Dear colleague,

Your nitrogen curtain between trimethylgallium (TMGa) and ammonia lowers the prereaction of weakly reacting streams by a factor that is fixed by one number: the width of the curtain divided by the combined diffusion length of the two gases.

## Premises and dimensionless groups

Let $A$ and $B$ be the molar concentrations of TMGa and NH₃. Both are dilute in nitrogen at uniform temperature $T$ and pressure $p$, with constant diffusivities $D_A$ and $D_B$. The gas moves along $z$ as a plug of speed $U$, so a distance $z$ corresponds to a time $t=z/U$. I leave out diffusion along the flow, and I take the gas to be unbounded in the cross-flow coordinate $x$ and uniform along the span.

At the inlet, $A=A_0$ for $x<-d/2$ and $B=B_0$ for $x>d/2$, and each is zero elsewhere. The gap of width $d$ holds pure nitrogen. I model the prereaction as one irreversible step that forms adduct with rate constant $k$:

$$\partial_tA=D_A\,\partial_x^2A-kAB,\qquad \partial_tB=D_B\,\partial_x^2B-kAB. \tag{1}$$

The seven quantities $d,t,D_A,D_B,k,A_0,B_0$ involve three dimensions: length, time and amount of substance. They therefore form four independent groups. With $D=D_A+D_B$ and $s^2=2Dt$, I choose

$$u=\frac ds,\qquad \delta=\frac{D_A-D_B}{D},\qquad \mathrm{Da}=k(A_0+B_0)t,\qquad \frac{A_0}{B_0}.$$

"Weakly reacting" means first order in the Damköhler number $\mathrm{Da}$. The rate is then evaluated with the free profiles $A_f$ and $B_f$, which solve (1) for $k=0$.

## The overlap and the adduct yield

Write $f(v)=e^{-v^2/2}/\sqrt{2\pi}$ for the unit normal density and $Q(u)=\int_u^\infty f(v)\,\mathrm dv$ for its upper tail. With $\sigma_A^2=2D_At$ and $\sigma_B^2=2D_Bt$, the free profiles are

$$A_f=A_0\,Q\!\left(\frac{x+d/2}{\sigma_A}\right),\qquad B_f=B_0\,Q\!\left(\frac{d/2-x}{\sigma_B}\right).$$

Take two independent unit normal variables $Z_1,Z_2$, and set $a=-d/2+\sigma_AZ_1$ and $b=d/2-\sigma_BZ_2$. Then $A_fB_f/(A_0B_0)$ is the probability that $b<x<a$. Its integral over $x$ is the mean length of that interval, counted as zero when $a<b$. Because $\sigma_A^2+\sigma_B^2=s^2$, we have $a-b=s(Z-u)$ with $Z$ a unit normal variable. The mean length is thus $s\int_u^\infty(v-u)f(v)\,\mathrm dv$, and the overlap integral is

$$I=\int_{-\infty}^{\infty}A_fB_f\,\mathrm dx=A_0B_0\left[s\,f(d/s)-d\,Q(d/s)\right]. \tag{2}$$

To accumulate the rate $kI$ along the flow, define

$$g_n(u)=\frac1{n!}\int_u^\infty(v-u)^nf(v)\,\mathrm dv,$$

so that $g_0=Q$ and $g_n'=-g_{n-1}$ for $n\ge1$. Integration by parts gives

$$g_1=f-uQ,\qquad g_2=\tfrac12\left[(u^2+1)Q-uf\right],\qquad g_3=\tfrac16\left[(u^2+2)f-u(u^2+3)Q\right].$$

These satisfy $3g_3+ug_2=g_1$. Since $\partial_ts=D/s$, it follows that $\partial_t(s^3g_3)=Dsg_1$, and $s^3g_3$ vanishes at $t=0$. With $I=A_0B_0sg_1$, the adduct formed per unit area of the plane between the streams is

$$N=k\int_0^tI\,\mathrm dt'=2kA_0B_0\,t\,s\,g_3(u). \tag{3}$$

Dividing (2) and (3) by their values at $d=0$ gives the suppression factors of the local rate and of the accumulated yield:

$$R(u)=\sqrt{2\pi}\,g_1(u),\qquad S(u)=3\sqrt{2\pi}\,g_3(u). \tag{4}$$

Both fall monotonically from 1. For $u>0$ we have $S<R$, because $S$ is a weighted average of $R$ over the upstream positions, where $u$ is larger.

## Narrow and wide curtains

**Narrow curtain, $u\ll1$.** The values $g_0(0)=1/2$, $g_1(0)=f(0)$, $g_2(0)=1/4$ and $g_3(0)=f(0)/3$ fix the Taylor series:

$$R=1-\sqrt{\frac\pi2}\,u+\frac{u^2}2+O(u^4),\qquad S=1-\frac{3\sqrt{2\pi}}4\,u+\frac32u^2+O(u^3).$$

By (3), the linear term is a saving of $kA_0B_0td/2$ in the yield. A narrow curtain therefore removes an amount of adduct that is proportional to its width and independent of the diffusivities.

**Wide curtain, $u\gg1$.** Substituting $v=u+w$ gives

$$g_n=\frac{f(u)}{n!}\int_0^\infty w^ne^{-uw}e^{-w^2/2}\,\mathrm dw=\frac{f(u)}{u^{n+1}}\left[1-\frac{(n+1)(n+2)}{2u^2}+O(u^{-4})\right], \tag{5}$$

where the last form comes from expanding $e^{-w^2/2}$. Hence

$$R=\frac{e^{-u^2/2}}{u^2}\left[1-\frac3{u^2}+\dots\right],\qquad S=\frac{3e^{-u^2/2}}{u^4}\left[1-\frac{10}{u^2}+\dots\right]. \tag{6}$$

Since $1-w^2/2\le e^{-w^2/2}\le1$, the leading term in each is an upper bound and the two-term form is a lower bound.

To find the gap that gives you a prescribed small $S$, put $\Lambda=\ln(3/S)$. Equation (6) becomes $u^2/2+4\ln u=\Lambda+O(u^{-2})$, and one iteration yields

$$u^2=2\Lambda-4\ln(2\Lambda)+O\!\left(\frac{\ln\Lambda}{\Lambda}\right).$$

The required width thus grows as $s\sqrt{2\Lambda}$ at leading order.

**Crossovers.** The local rate is halved at $u$ = 0.495 and the yield at $u$ = 0.351. The corrections in (6) equal the leading terms at $u=\sqrt3$ for $R$ and $u=\sqrt{10}$ for $S$, so the lower bounds become positive beyond these values.

For a fixed gap, $u=\sqrt{z_c/z}$, with the crossover distance

$$z_c=\frac{Ud^2}{2D},$$

at which $S$ = 0.114. For $z\ll z_c$ the curtain is wide, and (3) and (5) give $N\propto t^{7/2}\exp(-d^2/4Dt)$. For $z\gg z_c$ it is narrow, and $N$ approaches the $t^{3/2}$ law of streams in direct contact, with a relative deficit that decays as $z^{-1/2}$.

## Unequal diffusivities and concentrations

The group $\delta$ is absent from (2) and (3), so the yield depends on the diffusivities through their sum. For $D_A\ll D_B$,

$$s=\sqrt{2D_Bt}\left(1+\frac{D_A}{2D_B}+\dots\right),\qquad \delta=-1+\frac{2D_A}{D_B}+\dots,$$

and the faster gas sets the width you need. The opposite limit follows by exchanging $A$ and $B$, which reverses the sign of $\delta$.

The role of $\delta$ is to place the reaction zone. The integral of $x$ over the interval from $b$ to $a$ is $(a-b)(a+b)/2$. The sum $a+b$ has zero mean and covariance $\delta s$ with $Z$, so its mean at given $Z$ is $\delta sZ$. Using $\int_u^\infty(v-u)\,v\,f(v)\,\mathrm dv=Q(u)$, I find the centroid of $A_fB_f$ at

$$\bar x=\frac{\delta s}{2}\,\frac{Q(u)}{g_1(u)}. \tag{7}$$

Its narrow and wide limits are, respectively,

$$\bar x=\delta s\sqrt{\frac\pi8}\left[1+\left(\sqrt{\frac\pi2}-\sqrt{\frac2\pi}\right)u+\dots\right],\qquad \bar x=\frac{\delta d}2\left[1+\frac2{u^2}+\dots\right].$$

The centroid lies on the side of the slower gas and crosses the midplane at $D_A=D_B$.

The concentration ratio appears when (3) is written as

$$N=2s\,\mathrm{Da}\,g_3(u)\,\frac{A_0B_0}{A_0+B_0}.$$

For $A_0\ll B_0$ the last factor is $A_0(1-A_0/B_0+\dots)$, and for $B_0\ll A_0$ it is $B_0(1-B_0/A_0+\dots)$. The abundant gas thus sets $\mathrm{Da}$, and the scarce one sets the amount of adduct at given $\mathrm{Da}$, with the roles exchanged at $A_0=B_0$. The ratio $N/A_0$ is the thickness of the inlet TMGa stream whose content has been converted.

## Weak and fast reaction

**Small $\mathrm{Da}$.** Let $N_k$ be the yield of the full equations (1). Their reaction terms are losses, so the comparison principle for the diffusion equation gives $0\le A\le A_f\le A_0$ and $0\le B\le B_f\le B_0$. The loss rate per molecule is then at most $kB_0$ for TMGa and $kA_0$ for ammonia. A second comparison gives $A\ge A_fe^{-kB_0t}$ and $B\ge B_fe^{-kA_0t}$. Multiplying and integrating, we obtain

$$Ne^{-\mathrm{Da}}\le N_k\le N. \tag{8}$$

Equation (3) is therefore an upper bound for every $k$, and its correction is at most a fraction $1-e^{-\mathrm{Da}}\le\mathrm{Da}$ of $N$.

**Large $\mathrm{Da}$.** For this limit I take the symmetric case $D_A=D_B$ and $A_0=B_0=C$. The reaction terms cancel in the equation for $A-B$, so $A-B=A_f-B_f$ and $A\ge\max(A_f-B_f,0)$. Equality holds for an instantaneous reaction, in which the two gases cannot coexist. The yield $N_k=\int(A_f-A)\,\mathrm dx$ is then bounded by its instantaneous value,

$$N_\infty=\int_{-\infty}^{\infty}\min(A_f,B_f)\,\mathrm dx=\sqrt2\,C\,s\,g_1\!\left(u/\sqrt2\right). \tag{9}$$

The suppression factor in this limit is $R(u/\sqrt2)$. Its exponential factor is $e^{-u^2/4}$, with half the exponent found for weak reaction.

In the symmetric case (3) reads $N=Cs\,\mathrm{Da}\,g_3$. I define the crossover between reaction control and diffusion control by $N=N_\infty$, which gives

$$\mathrm{Da}_\times=\frac{\sqrt2\,g_1(u/\sqrt2)}{g_3(u)}.$$

This equals $3\sqrt2$ without a curtain. For a wide curtain, (5) gives

$$\mathrm{Da}_\times=2\sqrt2\,u^2e^{u^2/4}\left(1+\frac4{u^2}+\dots\right),$$

so widening the curtain moves the crossover to much faster reactions.

## Scaling with your operating variables

Return to weak reaction. The adduct flow per unit span at a distance $L$ from the inlet is

$$J=UN=2kA_0B_0\,L\,s\,g_3(d/s),\qquad s=\sqrt{2DL/U}.$$

Its logarithmic derivatives follow from one function,

$$m(u)=-\frac{\partial\ln g_3}{\partial\ln u}=\frac{ug_2}{g_3}.$$

The Taylor series and (5) give, for narrow and wide curtains respectively,

$$m=\frac{3\sqrt{2\pi}}4\,u+\left(\frac{9\pi}8-3\right)u^2+\dots,\qquad m=u^2+4+O(u^{-2}).$$

Locally $J$ varies as $Ls^{1+m}d^{-m}$, which gives the first four rows of the table below, each with the other variables and the inlet concentrations held fixed.

For the last two rows I hold the molar flows, the geometry and $k$ fixed, treat the gas as ideal, and assume $D\propto T^{3/2}/p$. Then $U\propto T/p$, and both inlet concentrations vary as $p/T$. It follows that $s\propto T^{1/4}$, independent of pressure. Lowering the pressure at fixed molar flow reduces $J$ as $p^2$ and leaves $S$ unchanged.

| Variable $X$ | $\partial\ln J/\partial\ln X$ | Limit $u\to0$ | Form for $u\gg1$ |
|---|---|---|---|
| $d$ | $-m$ | $0$ | $-(u^2+4)$ |
| $L$ | $(3+m)/2$ | $3/2$ | $(u^2+7)/2$ |
| $U$ | $-(1+m)/2$ | $-1/2$ | $-(u^2+5)/2$ |
| $D$ | $(1+m)/2$ | $1/2$ | $(u^2+5)/2$ |
| $p$ | $2$ | $2$ | $2$ |
| $T$ | $(m-7)/4$ | $-7/4$ | $(u^2-3)/4$ |

## Numbers for a model inlet

Take $T$ = 400 K, $p$ = 20 kPa, $U$ = 50 cm/s, $L$ = 5 cm and $d$ = 15 mm. The inlet mole fractions are 0.0001 for TMGa and 0.05 for ammonia. I assume $D_A$ = 0.7 cm²/s, $D_B$ = 2.0 cm²/s and an effective rate constant $k$ = 2 m³/(mol s). The results below rest on these assumed parameters and belong to the model.

The transit time is 0.100 s, so $s$ = 7.35 mm and $u$ = 2.04. The crossover distance is $z_c$ = 20.8 cm, which lies beyond $L$. The Damköhler number is 0.0603, and by (8) the full yield lies below (3) by at most 5.8%.

At $z=L$ the local rate is reduced by the factor $R$ = 0.0190 and the yield by $S$ = 0.00598. The converted thickness $N/A_0$ falls from 0.118 mm without the curtain to 7.03 × 10⁻⁴ mm with it. Here $u<\sqrt{10}$, and the leading term of (6) exceeds $S$ by a factor of 3.6, so the table below is computed from (4). With $\delta$ = −0.481, equation (7) puts the centroid of the reaction 4.80 mm from the midplane, inside the gap and on the TMGa side.

| Target $S$ | Required $u$ | Gap $d$ (mm) |
|---|---|---|
| $1/2$ | 0.351 | 2.58 |
| $10^{-1}$ | 1.05 | 7.75 |
| $10^{-2}$ | 1.88 | 13.8 |
| $10^{-4}$ | 3.16 | 23.2 |
| $10^{-6}$ | 4.18 | 30.7 |

A symmetric pair at the same $u$ = 2.04 would cross over at $\mathrm{Da}_\times$ = 59.2. For instantaneous reaction its suppression factor would be 0.0835, more than ten times the weak-reaction value.

The suppression factors $S$ and $R$ for weak reaction, and $R(u/\sqrt2)$ for a symmetric pair reacting instantaneously, are plotted against $u$, their only parameter, with the model inlet marked at $u$ = 2.04. The two yield curves separate as the curtain widens, so the same curtain suppresses a fast reaction much less than a weak one. The leading term of (6), capped at 1 in the plot, lies above $S$ and approaches it only slowly.

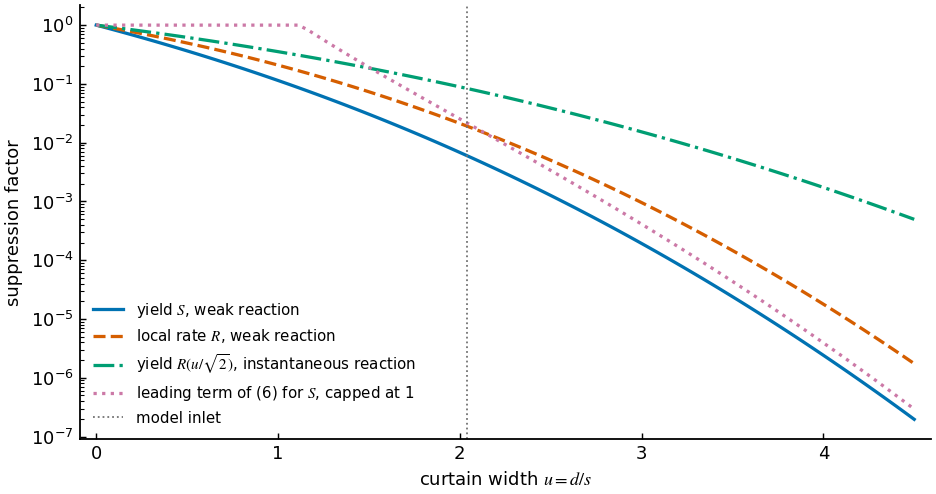

At the model's operating point $m$ = 6.55, so the local exponents of $J$ are −6.55 for the gap, 4.78 for the distance and −3.78 for the speed. Halving the pressure at fixed molar flow divides the adduct flow by 4. Doubling the speed at fixed pressure and composition divides it by 28.1, and doubling the gap divides it by 3690.